# Exchange-enhanced spin susceptibility of the electron gas

In the Hartree–Fock approximation, the unpolarised electron gas in $D$ dimensions has at zero temperature the spin susceptibility

$$\frac{\chi}{\chi_P}=\frac{1}{1-\lambda},\qquad \lambda=\frac{\alpha r_s}{\pi}\ \ (D=3),\qquad \lambda=\frac{\sqrt2\,r_s}{\pi}\ \ (D=2),\tag{1}$$

for $\lambda<1$. Here $\chi_P$ is the Pauli susceptibility, $r_s$ the density parameter and $\alpha=(4/9\pi)^{1/3}$ = 0.521. Route 1 obtains (1) from the total energy and uses no orbital energy. Route 2 obtains it from the orbital energies at the Fermi surface and uses no total energy.

## Notes on the symbols

**Which gas.** Electrons of mass $m$ and density $n$ fill a volume $\Omega$ (an area for $D=2$) on a rigid, uniform, neutralising background. The limit $\Omega\to\infty$ at fixed $n$ is taken first. With $e^2$ standing for $q_e^2/4\pi\varepsilon_0$, where $q_e$ is the elementary charge, the Bohr radius is $a_0=\hbar^2/me^2$ and $1\,\mathrm{Ry}=e^2/2a_0$. The pair energy is $e^2/r$ in both dimensions, and its Fourier transform is

$$V(q)=\frac{4\pi e^2}{q^2}\ \ (D=3),\qquad V(q)=\frac{2\pi e^2}{q}\ \ (D=2).$$

The symbol $\int_{\mathbf k}$ means $\int d^Dk/(2\pi)^D$.

**Where α and √2 come from.** A sphere or disc of radius $r_sa_0$ holds one electron on average. Counting plane waves of both spins gives $n=k_F^3/3\pi^2$ for $D=3$ and $n=k_F^2/2\pi$ for $D=2$. Eliminating $n$,

$$k_Fa_0=\frac{1}{\alpha r_s}\ \ (D=3),\qquad k_Fa_0=\frac{\sqrt2}{r_s}\ \ (D=2).\tag{2}$$

Throughout, $E_F=\hbar^2k_F^2/2m$ and $v_F=\hbar k_F/m$ are the free-electron values.

**Which susceptibility.** A uniform static field $B$ couples to the spin with $g=2$; its coupling to the orbital motion is left out of the model. The label $\sigma=\pm1$ denotes a magnetic moment along or against the field, so the Zeeman energy is $-\sigma h$ with $h=\mu_BB$. The polarisation is $\zeta=(n_+-n_-)/n$, the magnetisation is $M=\mu_Bn\zeta$, and $\chi=\partial M/\partial B$ at $B=0$ and fixed $n$. In three dimensions the dimensionless SI susceptibility is $\mu_0\chi$.

**Which states.** Each state is a Slater determinant of plane waves with a common spin axis. The occupation $n_{\mathbf k\sigma}$ is 1 inside a sphere (a disc for $D=2$) of radius $k_\sigma$ and 0 outside. Since $n_\sigma=n(1+\sigma\zeta)/2$ is proportional to $k_\sigma^D$,

$$k_\sigma=k_F(1+\sigma\zeta)^{1/D}.\tag{3}$$

**The reference value.** The free density of states at $E_F$, for both spins together, is $N_0=Dn/2E_F$. This equals $mk_F/\pi^2\hbar^2$ for $D=3$ and $m/\pi\hbar^2$ for $D=2$. Without interaction the field shifts the two bands by $\mp h$, each gains or loses $N_0h/2$ electrons per unit volume, and $\chi_P=\mu_B^2N_0$.

## Route 1: curvature of the total energy

**Why two terms remain.** In a determinant, the interaction energy of each pair of orbitals is a direct integral minus an exchange integral. The density is uniform for every $\zeta$, so the direct integrals cancel against the background. The exchange integral vanishes for opposite spins, whose spinors are orthogonal, and equals $V(\mathbf k-\mathbf k')/\Omega$ for equal spins. Hence

$$\frac{E}{\Omega}=\sum_\sigma\int_{\mathbf k}\Big(\frac{\hbar^2k^2}{2m}-\sigma h\Big)n_{\mathbf k\sigma}-\frac12\sum_\sigma\int_{\mathbf k}\int_{\mathbf k'}V(\mathbf k-\mathbf k')\,n_{\mathbf k\sigma}n_{\mathbf k'\sigma},\tag{4}$$

where the factor $1/2$ counts each pair once. The mean of $k^2$ over a filled sphere or disc is $Dk_\sigma^2/(D+2)$, which settles the kinetic term.

**The double integral is an overlap volume.** Take $\mathbf q=\mathbf k-\mathbf k'$ as one integration variable. At fixed $\mathbf q$, the other integral measures the region $W(q)$ common to two Fermi spheres whose centres lie a distance $q$ apart. It consists of two equal caps and vanishes for $q>2k_\sigma$. With $x=q/2k_\sigma$,

$$W=2\int_{q/2}^{k_\sigma}\pi(k_\sigma^2-z^2)\,dz=\frac{4\pi}{3}k_\sigma^3\Big(1-\frac32x+\frac12x^3\Big).$$

The shell factor $4\pi q^2$ cancels the Coulomb singularity, and the bracket integrates to $3/8$ over $0\le x\le1$. The exchange energy of one spin population is therefore

$$\frac{E_{x\sigma}}{\Omega}=-\frac{(4\pi)^2e^2}{2(2\pi)^6}\int_0^{2k_\sigma}W\,dq=-\frac{e^2k_\sigma^4}{8\pi^3}.\tag{5}$$

Division by $n_\sigma=k_\sigma^3/6\pi^2$ gives $-3e^2k_\sigma/4\pi$ per electron.

**The same step in the plane.** Two discs overlap in the area $W=4k_\sigma^2\int_x^1\sqrt{1-y^2}\,dy$. Exchanging the order of integration gives $\int_0^1W\,dx=4k_\sigma^2\int_0^1y\sqrt{1-y^2}\,dy=4k_\sigma^2/3$. The ring factor $2\pi q$ cancels the singularity, and

$$\frac{E_{x\sigma}}{\Omega}=-\frac{(2\pi)^2e^2}{2(2\pi)^4}\int_0^{2k_\sigma}W\,dq=-\frac{e^2k_\sigma^3}{3\pi^2}.\tag{6}$$

Division by $n_\sigma=k_\sigma^2/4\pi$ gives $-4e^2k_\sigma/3\pi$ per electron.

**Where the exponents come from.** Per electron, the kinetic energy scales as $k_\sigma^2$ and the exchange energy as $k_\sigma$. Weight each spin by its share $(1+\sigma\zeta)/2$, insert (3), and define $f_p(\zeta)=\tfrac12[(1+\zeta)^p+(1-\zeta)^p]$. The energy per electron is $u_0(\zeta)-h\zeta$, with

$$u_0(\zeta)=u_t\,f_{1+2/D}(\zeta)-u_x\,f_{1+1/D}(\zeta).\tag{7}$$

Here $u_t=DE_F/(D+2)$, while $u_x=3e^2k_F/4\pi$ for $D=3$ and $u_x=4e^2k_F/3\pi$ for $D=2$. By (2), the two cases read

$$\frac{u_0}{\mathrm{Ry}}=\frac{3f_{5/3}}{5\alpha^2r_s^2}-\frac{3f_{4/3}}{2\pi\alpha r_s}\ \ (D=3),\qquad\frac{u_0}{\mathrm{Ry}}=\frac{f_2}{r_s^2}-\frac{8\sqrt2\,f_{3/2}}{3\pi r_s}\ \ (D=2).$$

**Why a curvature is an inverse susceptibility.** The energy is stationary when $u_0'(\zeta)=h$. Since $u_0$ is even, a weak field gives $\zeta=h/u_0''(0)$, and this is a local minimum if $u_0''(0)>0$. Then

$$\chi=\frac{\mu_B^2n}{u_0''(0)}.\tag{8}$$

**Taking the derivative.** From $f_p''(0)=p(p-1)$,

$$u_0''(0)=\frac{2E_F}{D}-\frac{D+1}{D^2}\,u_x=\frac{2E_F}{D}(1-\lambda),$$

which defines $\lambda$ as the ratio of the exchange curvature to the kinetic curvature. The kinetic part, put into (8), returns $\chi_P$. The exchange part has magnitude $e^2k_F/3\pi$ for $D=3$ and $e^2k_F/\pi$ for $D=2$, so

$$\lambda=\frac{e^2k_F}{2\pi E_F}=\frac{1}{\pi k_Fa_0}\ \ (D=3),\qquad\lambda=\frac{e^2k_F}{\pi E_F}=\frac{2}{\pi k_Fa_0}\ \ (D=2).\tag{9}$$

Equations (8), (9) and (2) give (1). The susceptibility diverges at $r_s=\pi/\alpha$ = 6.03 in three dimensions and at $r_s=\pi/\sqrt2$ = 2.22 in two.

**The pole is not where the lowest state changes.** With $u_x=2D\lambda E_F/(D+1)$, the derivative of (7) factorises:

$$u_0'(\zeta)=E_F\big[(1+\zeta)^{1/D}-(1-\zeta)^{1/D}\big]\big[f_{1/D}(\zeta)-\lambda\big].\tag{10}$$

For $0<\zeta\le1$ the first bracket is positive, and $f_{1/D}$ falls monotonically from 1 to $2^{1/D-1}$. If $\lambda<2^{1/D-1}$, the energy rises all the way to $\zeta=1$. If $2^{1/D-1}<\lambda<1$, it rises and then falls, so the stationary point between the ends is a maximum. If $\lambda\ge1$, it falls throughout. In each case the lowest energy lies at $\zeta=0$ or at $\zeta=1$.

Because $f_p(1)=2^{p-1}$, the two ends have equal energy at

$$\lambda_\times=\tfrac25\big(2^{1/3}+1\big)\ \ (D=3),\qquad\lambda_\times=\tfrac38\big(\sqrt2+1\big)\ \ (D=2).$$

These values correspond to $r_s$ = 5.45 and $r_s$ = 2.01, each below its pole. Within the family (3), the polarisation of the lowest state thus jumps from 0 to 1 while $\chi$ is still finite. The pole marks the end of the local stability of the unpolarised state.

How can the lowest state change while $\chi$ is still finite? The plot shows the energy (7) for $D=3$, measured from its value at $\zeta=0$, for four couplings starting from that of sodium, $\lambda$ = 0.652, whose maximum lies too close to $\zeta=1$ to be resolved. At $\lambda_\times$ = 0.904 the two ends are level but a barrier still separates them, and only at $\lambda=1$ does the curvature at $\zeta=0$ vanish, so that $\chi$ diverges by (8).

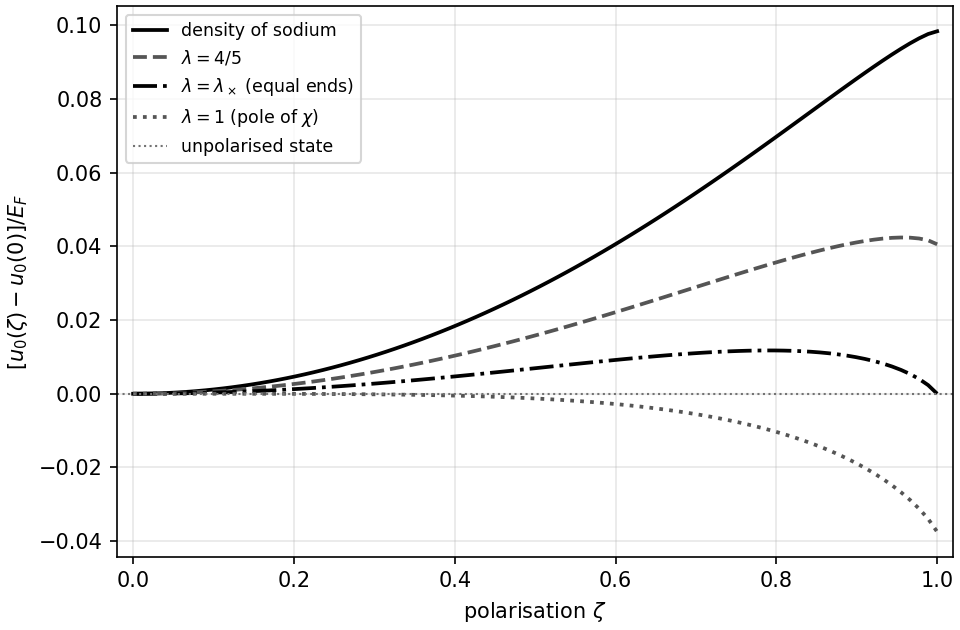

## Route 2: self-consistent shift of the Fermi surfaces

**Why plane waves solve the Hartree–Fock equations.** The Hartree potential cancels against the background. The exchange operator acts on an orbital of spin $\sigma$ through the kernel $-e^2\rho_\sigma(\mathbf r-\mathbf r')/|\mathbf r-\mathbf r'|$, where $\rho_\sigma(\mathbf r)=\int_{\mathbf k'}n_{\mathbf k'\sigma}e^{i\mathbf k'\cdot\mathbf r}$. This is a convolution, so plane waves are its eigenfunctions, and the orbital energies are

$$\varepsilon_\sigma(k)=\frac{\hbar^2k^2}{2m}-\sigma h+\Sigma_\sigma(k),\qquad\Sigma_\sigma(k)=-\int_{\mathbf k'}V(\mathbf k-\mathbf k')\,n_{\mathbf k'\sigma}.\tag{11}$$

**What equilibrium means here.** Both spin populations are filled to one chemical potential:

$$\varepsilon_+(k_+)=\varepsilon_-(k_-).\tag{12}$$

To first order, (3) reads $k_\sigma=k_F+\sigma\Delta$ with $\Delta=k_F\zeta/D$. Since $N_0\hbar v_F=Dn/k_F$, the magnetisation is $M=\mu_BN_0\hbar v_F\Delta$. It remains to find $\Delta$ from (12).

**A cut-off keeps the pieces finite.** Replace $e^2/r$ by $e^2e^{-\kappa r}/r$, with $\kappa\to0$ to be taken at the end. The transform becomes $4\pi e^2/(q^2+\kappa^2)$ for $D=3$ and $2\pi e^2/\sqrt{q^2+\kappa^2}$ for $D=2$. Two points of the Fermi surface at relative angle $\theta$ are separated by $q=2k_F\sin(\theta/2)$. Writing $\langle\cdots\rangle$ for the average over directions, define

$$A_0=\frac{N_0}{2}\langle V\rangle,\qquad A_1=\frac{N_0}{2}\langle V\cos\theta\rangle.\tag{13}$$

These averages enter through the identity $\int_{\mathbf k'}\delta(k'-k_F)\,G=\tfrac12N_0\hbar v_F\langle G\rangle$, valid for a continuous function $G$.

**The self-energy changes in two ways.** First, its source changes. The occupation gains the thin shell $\sigma\Delta\,\delta(k'-k_F)$, which by (11) alters $\Sigma_\sigma$ at the fixed point $k_F$ by $-\sigma\Delta\,\hbar v_FA_0$.

Second, the point at which (12) evaluates it moves by $\sigma\Delta$, so its slope is needed. Use $\nabla_{\mathbf k}V=-\nabla_{\mathbf k'}V$, integrate by parts, and insert $\nabla_{\mathbf k'}n_{\mathbf k'}=-\hat{\mathbf k}'\delta(k'-k_F)$:

$$\frac{d\Sigma}{dk}=\int_{\mathbf k'}V(\mathbf k-\mathbf k')\cos\theta\;\delta(k'-k_F).$$

At $k=k_F$ this equals $\hbar v_FA_1$. The slope is positive at every $k>0$, because $V$ is larger at an angle $\theta<\pi/2$ than at $\pi-\theta$. The orbital energy therefore increases with $k$, and filling the lowest orbitals does reproduce a sphere or disc.

**Collecting the first-order terms.** Adding the kinetic and Zeeman shifts to these two gives

$$\varepsilon_\sigma(k_\sigma)=\varepsilon(k_F)+\sigma\big[\hbar v_F(1+A_1-A_0)\Delta-h\big],\tag{14}$$

where $\varepsilon(k_F)$ is the zero-field value. Condition (12) makes the bracket vanish, so the chemical potential has no first-order shift. Solving for $\Delta$ and inserting it in $M$,

$$\frac{\chi}{\chi_P}=\frac{1}{1-(A_0-A_1)},\qquad A_0-A_1=\frac{N_0}{2}\big\langle V\,(1-\cos\theta)\big\rangle.\tag{15}$$

The weight $1-\cos\theta$ vanishes in the forward direction, where the Coulomb transform is singular.

**The average on the sphere.** Put $s=\sin(\theta/2)$ and $\eta=\kappa/2k_F$. Then $1-\cos\theta=2s^2$, the average is $\int_0^12s\,ds$, and $\tfrac12N_0V=1/[2\pi k_Fa_0(s^2+\eta^2)]$. The substitution $y=s^2$ gives

$$A_0=\frac{\ln(1+\eta^{-2})}{2\pi k_Fa_0},\qquad A_0-A_1=\frac{1-\eta^2\ln(1+\eta^{-2})}{\pi k_Fa_0}.\tag{16}$$

As $\eta\to0$, both $A_0$ and $A_1$ diverge logarithmically, while their difference tends to $1/\pi k_Fa_0=\alpha r_s/\pi$. This is (1) for $D=3$.

**The average on the circle.** Now the average is $\pi^{-1}\int_0^\pi d\theta$, and $\tfrac12N_0V=1/[2k_Fa_0\sqrt{s^2+\eta^2}]$. Hence

$$A_0-A_1=\frac{1}{\pi k_Fa_0}\int_0^\pi\frac{s^2\,d\theta}{\sqrt{s^2+\eta^2}}\;\longrightarrow\;\frac{1}{\pi k_Fa_0}\int_0^\pi\sin\frac\theta2\,d\theta=\frac{2}{\pi k_Fa_0}.\tag{17}$$

The integrand is bounded by $s$, so dominated convergence allows the limit inside the integral. The result is $\sqrt2\,r_s/\pi$, which is (1) for $D=2$. Again $A_0$ diverges, since $\int d\theta/s$ does.

**The same result in Landau's notation.** The slope of (11) defines the effective mass, $m^*/m=1/(1+A_1)$. The derivative of (11) with respect to the occupations is the quasiparticle interaction: $-V$ for equal spins and zero for opposite spins. Its spin-antisymmetric part, half the difference of the two, is $-V/2$. Averaging this and multiplying by the density of states $N_0m^*/m$ gives $F_0^a=-A_0/(1+A_1)$, and (15) becomes

$$\frac{\chi}{\chi_P}=\frac{m^*/m}{1+F_0^a}.$$

As the cut-off is removed, $m^*/m\to0$ and $F_0^a\to-1$ at every density. The limit $F_0^a\to-1$ therefore signals no instability here: numerator and denominator vanish together, and their ratio tends to (1).

**The order of the limits does not matter.** At $\kappa=0$ the self-energy on a population's own Fermi surface can be integrated directly. Centre polar coordinates on the surface point and measure the angle $\phi$ from the inward normal. The occupied region is then $0<q<2k_\sigma\cos\phi$, and the radial measure cancels $V(q)$:

$$\Sigma_\sigma(k_\sigma)=-\frac{e^2}{\pi}\int_0^{\pi/2}2k_\sigma\cos\phi\,\sin\phi\,d\phi=-\frac{e^2k_\sigma}{\pi}\quad(D=3),$$

$$\Sigma_\sigma(k_\sigma)=-\frac{e^2}{2\pi}\int_{-\pi/2}^{\pi/2}2k_\sigma\cos\phi\,d\phi=-\frac{2e^2k_\sigma}{\pi}\quad(D=2).$$

Both equal $-\lambda\hbar v_Fk_\sigma$, with $\lambda$ as in (1). Condition (12) becomes

$$\frac{\hbar^2(k_+^2-k_-^2)}{2m}-\lambda\hbar v_F(k_+-k_-)=2h.\tag{18}$$

Its linearisation, $\hbar v_F(1-\lambda)\Delta=h$, gives (1) with no cut-off.

## Notes at the density of sodium

**The numbers of Route 1.** Take $r_s$ = 3.93 as the given density parameter for sodium, with the free-electron mass. The figures that follow belong to the Hartree–Fock gas at that density. Equation (2) gives $k_F$ = 9.23 nm⁻¹ and $E_F$ = 3.24 eV. The kinetic curvature is 2.16 eV per electron, and exchange removes 1.41 eV of it. Thus $\lambda$ = 0.652 and $\chi/\chi_P$ = 2.87, which raises the SI susceptibility from $\mu_0\chi_P$ = 8.28 × 10⁻⁶ to $\mu_0\chi$ = 2.38 × 10⁻⁵. Since $\lambda$ lies between $2^{-2/3}$ = 0.630 and $\lambda_\times$ = 0.904, equation (10) shows that $u_0$ rises from $\zeta=0$ to a maximum and then falls to a local minimum at the end point $\zeta=1$, with $\zeta=0$ the lower of the two minima.

**The numbers of Route 2.** For three assumed values of the cut-off, (16) gives:

| $\eta$ | $A_0$ | $A_1$ | $m^*/m$ | $F_0^a$ | $\chi/\chi_P$ |
|---|---|---|---|---|---|
| 0.1 | 1.50 | 0.882 | 0.531 | −0.799 | 2.64 |
| 0.01 | 3.00 | 2.35 | 0.298 | −0.896 | 2.87 |
| 0.001 | 4.50 | 3.85 | 0.206 | −0.928 | 2.87 |

The effective mass keeps falling and $F_0^a$ keeps moving towards $-1$, while the susceptibility settles at the value of Route 1.

## What each route assumes

**Premises they share.** Both routes take zero temperature, a parabolic band, a rigid background, the interaction $e^2/r$, a uniform field acting on the spin, and $B\to0$ at fixed density. Both restrict the state to one determinant of plane waves with a common spin axis and isotropic Fermi surfaces. Every statement above about stability refers to this family of states.

**Premises of Route 1.** It uses the variational principle, with $\zeta$ as the single parameter, and needs $u_0$ to be twice differentiable at $\zeta=0$, as (7) is. The closed form (7) rests on $V(q)$ being a pure power of $q$, which makes the exchange energy a pure power of $k_\sigma$. No cut-off is needed, because (5) and (6) converge. Since it supplies the energy for all $\zeta$, this route identifies the state to which (1) belongs: the lowest of the family for $\lambda<\lambda_\times$, and a metastable one for $\lambda_\times<\lambda<1$.

**Premises of Route 2.** It uses the self-consistent orbital equations and a common chemical potential, which requires both Fermi surfaces to exist, $|\zeta|<1$. Splitting the response into a mass term and an interaction term requires $A_0$ and $A_1$ to be finite, and the cut-off ensures this. No power law is needed: (15) holds for any spin-independent pair potential whose transform is isotropic, smooth and non-increasing. For a constant $V$ it gives $A_1=0$ and the Stoner form $\chi/\chi_P=1/(1-N_0V/2)$. Condition (12) locates a stationary state without comparing its energy with that of any other.

**Why they agree.** The orbital energy (11) is the derivative of (4) with respect to an occupation number, the factor $1/2$ disappearing because each occupation enters the double integral twice. Raising $\zeta$ by $d\zeta$ moves $n\,d\zeta/2$ electrons per unit volume from one Fermi surface to the other, so

$$u_0'(\zeta)-h=\tfrac12\big[\varepsilon_+(k_+)-\varepsilon_-(k_-)\big].$$

Inserting (3) in (18) accordingly gives $u_0'(\zeta)=h$ with the slope (10). The stationarity of the energy and the equality of the two Fermi levels are the same condition for every $|\zeta|<1$.